\paragraph{On ``coverage after $n$ cycles''.}
The result under comment is
\begin{equation}
\theta(n)=1-\exp\left(-2sgn-\pi N g^2n^2\right).
\label{eq:result}
\end{equation}
Here $s$ is the length of line source per unit area, $N$ is the number of point defects per unit area, and $g$ is the lateral advance of the deposit per cycle. The symbol $\theta$ denotes the expected fraction of basal plane that is covered. The premises are these.

\begin{enumerate}
\item The basal plane is flat and inert: deposit starts at the sources and nowhere else. The sources have zero area and are active from the first cycle.
\item In each cycle the deposit gains every point of the plane that lies within a distance $g$ of the deposit already there. The value of $g$ is the same for all sources, directions and cycles, and a line source feeds both of its sides.
\item The line sources are straight and cross the whole region considered. Lines and points are placed at random, independently of one another, in the sense made precise below.
\end{enumerate}

\paragraph{On ``the deposit has radius $gn$''.}
Islands merge long before the film closes, so it has to be shown that merging leaves the simple distance rule intact. Let $S$ be the set of all source points, $d(x,S)$ the distance from $x$ to the nearest of them, and $D_n$ the deposit after $n$ cycles, with $D_0=S$. The claim is
\begin{equation}
D_n=\{x:\ d(x,S)\le gn\}.
\label{eq:distance}
\end{equation}
It holds for $n=0$. Suppose that it holds for $n-1$.

If $x$ is in $D_n$, some $z$ in $D_{n-1}$ has $|x-z|\le g$. The triangle inequality gives $d(x,S)\le g+g(n-1)=gn$.

Conversely, let $d(x,S)\le gn$ and let $y$ be the nearest source point. Take $z$ on the segment from $x$ to $y$ at the distance $|x-y|/n$ from $x$. Then $|x-z|\le g$ and $|z-y|=(n-1)|x-y|/n\le g(n-1)$. Hence $z$ is in $D_{n-1}$ and $x$ is in $D_n$, which completes the induction.

The argument never asks which source an island came from, so it includes merged islands. With $r=gn$, a point is bare exactly when no source lies within $r$ of it.

\paragraph{On ``coverage equals a probability''.}
Take a region of area $A$ and let $P(x)$ be the probability that the point $x$ is covered. The expected covered area is the integral of $P(x)$ over the region. If $P$ has the same value at every $x$, division by $A$ gives
\begin{equation}
\theta=\frac{1}{A}\int_A P(x)\,d^2x=P .
\end{equation}
It remains to find the probability that one fixed point is bare, and to see that it does not depend on the point.

\paragraph{On ``randomly placed lines''.}
A line has no midpoint to scatter over the plane, so its random placement needs a definition. Take a circular window of radius $W$ centred at the origin. Describe a line by the direction $\varphi$ of its unit normal $u$ and by its signed distance $p$ from the origin, so that the line consists of the points with $x\cdot u=p$. Draw $\varphi$ from any distribution of directions, and for each $\varphi$ draw $p$ uniformly from $-W$ to $W$. Place $K$ such lines independently.

To connect $K$ with $s$, note that a line at distance $p$ has the length $2\sqrt{W^2-p^2}$ inside the window. Its mean is
\begin{equation}
\frac{1}{2W}\int_{-W}^{W}2\sqrt{W^2-p^2}\,dp=\frac{\pi W}{2}.
\label{eq:chord}
\end{equation}
The expected length per area is therefore
\begin{equation}
s=\frac{K\,\pi W/2}{\pi W^2}=\frac{K}{2W}.
\label{eq:s}
\end{equation}

\paragraph{On the term $2sgn$.}
The distance from a fixed point $x$ to a line is $|x\cdot u-p|$. The line comes within $r$ of $x$ when $p$ falls in an interval of length $2r$ centred at $x\cdot u$. For $|x|+r\le W$ this interval lies inside the allowed range for every $\varphi$, so the probability is $2r/(2W)=r/W$. Neither the direction nor the position of $x$ matters. All $K$ lines miss the disc of radius $r$ around $x$ with probability
\begin{equation}
\left(1-\frac{r}{W}\right)^{K}\longrightarrow e^{-2sr}
\qquad (W\to\infty,\ K/(2W)\to s).
\label{eq:lines}
\end{equation}
The limit follows from $K\ln(1-r/W)=-Kr/W+O(K/W^2)$, where the first term tends to $-2sr$ and the remainder to zero. The factor 2 is the two-sided width $2r$ of the band around each line.

\paragraph{On the term $\pi Ng^2n^2$.}
Place $M$ point defects independently and uniformly in the same window, with $M/(\pi W^2)\to N$. One defect falls within $r$ of $x$ with probability $\pi r^2/(\pi W^2)=r^2/W^2$. All of them miss with probability
\begin{equation}
\left(1-\frac{r^2}{W^2}\right)^{M}\longrightarrow e^{-\pi Nr^2},
\label{eq:points}
\end{equation}
by the same expansion of the logarithm.

\paragraph{On adding the exponents.}
Lines and points are independent, so the probability that both kinds miss is the product of (\ref{eq:lines}) and (\ref{eq:points}):
\begin{equation}
1-\theta=e^{-X},\qquad X=2sr+\pi Nr^2 .
\label{eq:X}
\end{equation}
Setting $r=gn$ gives (\ref{eq:result}). The quantity $X$ is the expected number of sources within $r$ of a point, since $Kr/W\to2sr$ and $Mr^2/W^2\to\pi Nr^2$. It is also the total area of all bands and discs per unit area when overlaps are counted repeatedly. The exponential removes the repeated counting.

What adds is the exponent, not the coverage. If $\theta_{\rm l}$ and $\theta_{\rm p}$ are the coverages from lines alone and points alone, then
\begin{equation}
\theta=\theta_{\rm l}+\theta_{\rm p}-\theta_{\rm l}\theta_{\rm p}.
\label{eq:union}
\end{equation}

\paragraph{On reading $s$ from a line scan.}
A count of boundary crossings per unit length of a straight scan is in general not $s$. A source line with normal at angle $\varphi$ to the scan crosses a scan segment of length $\ell$ when $p$ lies in an interval of length $\ell|\cos\varphi|$. The density of lines in $p$ is $K/(2W)=s$. For directions distributed uniformly, the number of crossings per unit length is
\begin{equation}
m=\frac{s}{\pi}\int_{-\pi/2}^{\pi/2}\cos\varphi\,d\varphi=\frac{2s}{\pi},
\qquad s=\frac{\pi m}{2}.
\label{eq:scan}
\end{equation}

\paragraph{On lines that end.}
Replace the long lines by straight segments of length $\ell$, with $\nu$ segments per unit area, midpoints placed uniformly and independently, and directions independent of the midpoints. A segment comes within $r$ of $x$ when its midpoint lies in a stadium around $x$: a rectangle $\ell$ by $2r$ with a half-disc of radius $r$ at each end. Slicing the stadium parallel to its long axis gives its area,
\begin{equation}
\int_{-r}^{r}\left(\ell+2\sqrt{r^2-y^2}\right)dy=2\ell r+\pi r^2 .
\label{eq:stadium}
\end{equation}
With $s=\nu\ell$, the segments contribute $2sr+\pi\nu r^2$ to $X$. The two ends of each segment together act as one extra point defect, and $N$ in (\ref{eq:result}) becomes $N+\nu$. At fixed $s$ the extra term vanishes as $\ell\to\infty$, which recovers the long lines.

\paragraph{On the shape of the curve.}
Treat $r$ as continuous. Two derivatives of $\theta=1-e^{-X}$ give
\begin{equation}
\frac{d^2\theta}{dr^2}=\left[2\pi N-4(s+\pi Nr)^2\right]e^{-X}.
\label{eq:curv}
\end{equation}
For $N>0$ the bracket decreases with $r$. If $\pi N>2s^2$, it starts positive and changes sign at
\begin{equation}
r_*=\frac{\sqrt{\pi N/2}-s}{\pi N},
\label{eq:inflection}
\end{equation}
so the coverage curve is S-shaped and steepest at $r_*$. If $\pi N\le 2s^2$, the slope falls from the start.

\paragraph{On ``closure''.}
In (\ref{eq:result}) $\theta<1$ for every finite $n$, so closure needs a chosen target $\theta_{\rm c}<1$. Put $L=-\ln(1-\theta_{\rm c})$ and solve $\pi Nr^2+2sr=L$. The positive root, multiplied above and below by $\sqrt{s^2+\pi NL}+s$, is
\begin{equation}
r_{\rm c}=\frac{\sqrt{s^2+\pi NL}-s}{\pi N}
=\frac{L}{s+\sqrt{s^2+\pi NL}} .
\label{eq:closure}
\end{equation}
The last form also holds for $N=0$, where it gives $L/(2s)$. Because $\theta$ increases with $n$, the required number of cycles $n_{\rm c}$ is $r_{\rm c}/g$ rounded up to an integer.

\paragraph{In numbers: Al$_2$O$_3$ on graphene with grain boundaries.}
The model replaces the grain boundaries by the long random lines of the premises. Its parameters are assumed: a boundary length density $s=0.02\ \mathrm{nm}^{-1}$, a point-defect density $N=0.002\ \mathrm{nm}^{-2}$ and a lateral advance $g=0.2$~nm per cycle. The results below belong to this model.

After 50 cycles the deposit reaches $r=10$~nm from each source. The two terms of the exponent are
\begin{equation}
2sr=0.400,\qquad \pi Nr^2=0.628,
\end{equation}
and the coverage is $\theta=0.642$. Boundaries alone would give 0.330 and point defects alone 0.467. Their sum exceeds $\theta$ by the product term in (\ref{eq:union}).

Here $\pi N>2s^2$, so the curve is S-shaped. It is steepest at $r_*=5.74$~nm, which corresponds to $r_*/g=28.7$.

For a closure target $\theta_{\rm c}=0.99$, equation (\ref{eq:closure}) gives $r_{\rm c}=24.1$~nm and hence $n_{\rm c}=121$ cycles. With the boundaries removed and the same point defects kept, the target would take 136 cycles. In this model the grain boundaries therefore shorten closure by 15 cycles.

The plot below shows the coverage against the number of cycles, treated as continuous, for both kinds of source together and for each kind alone, with $s=0.02\ \mathrm{nm}^{-1}$, $N=0.002\ \mathrm{nm}^{-2}$ and $g=0.2$~nm held fixed. The boundaries alone cover more of the plane at first, but the point defects alone overtake them and go on to reach the target, while the boundaries alone stay well below it over the range shown. With both present, the curve starts with a finite slope, is steepest at the vertical line and reaches the target first.

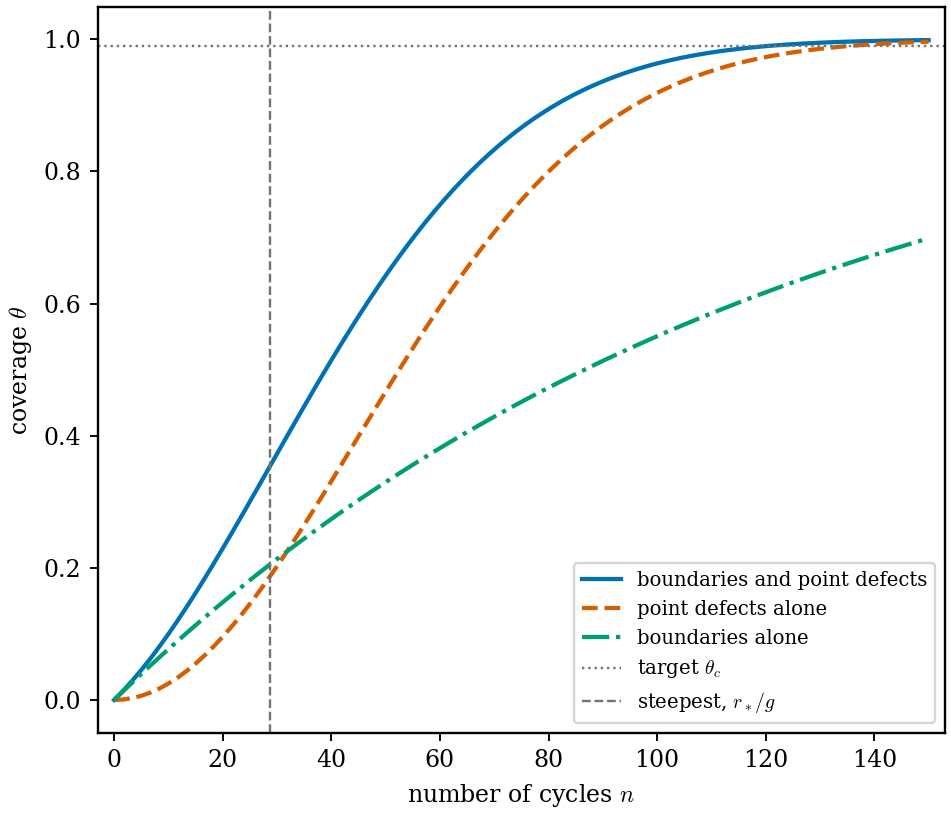

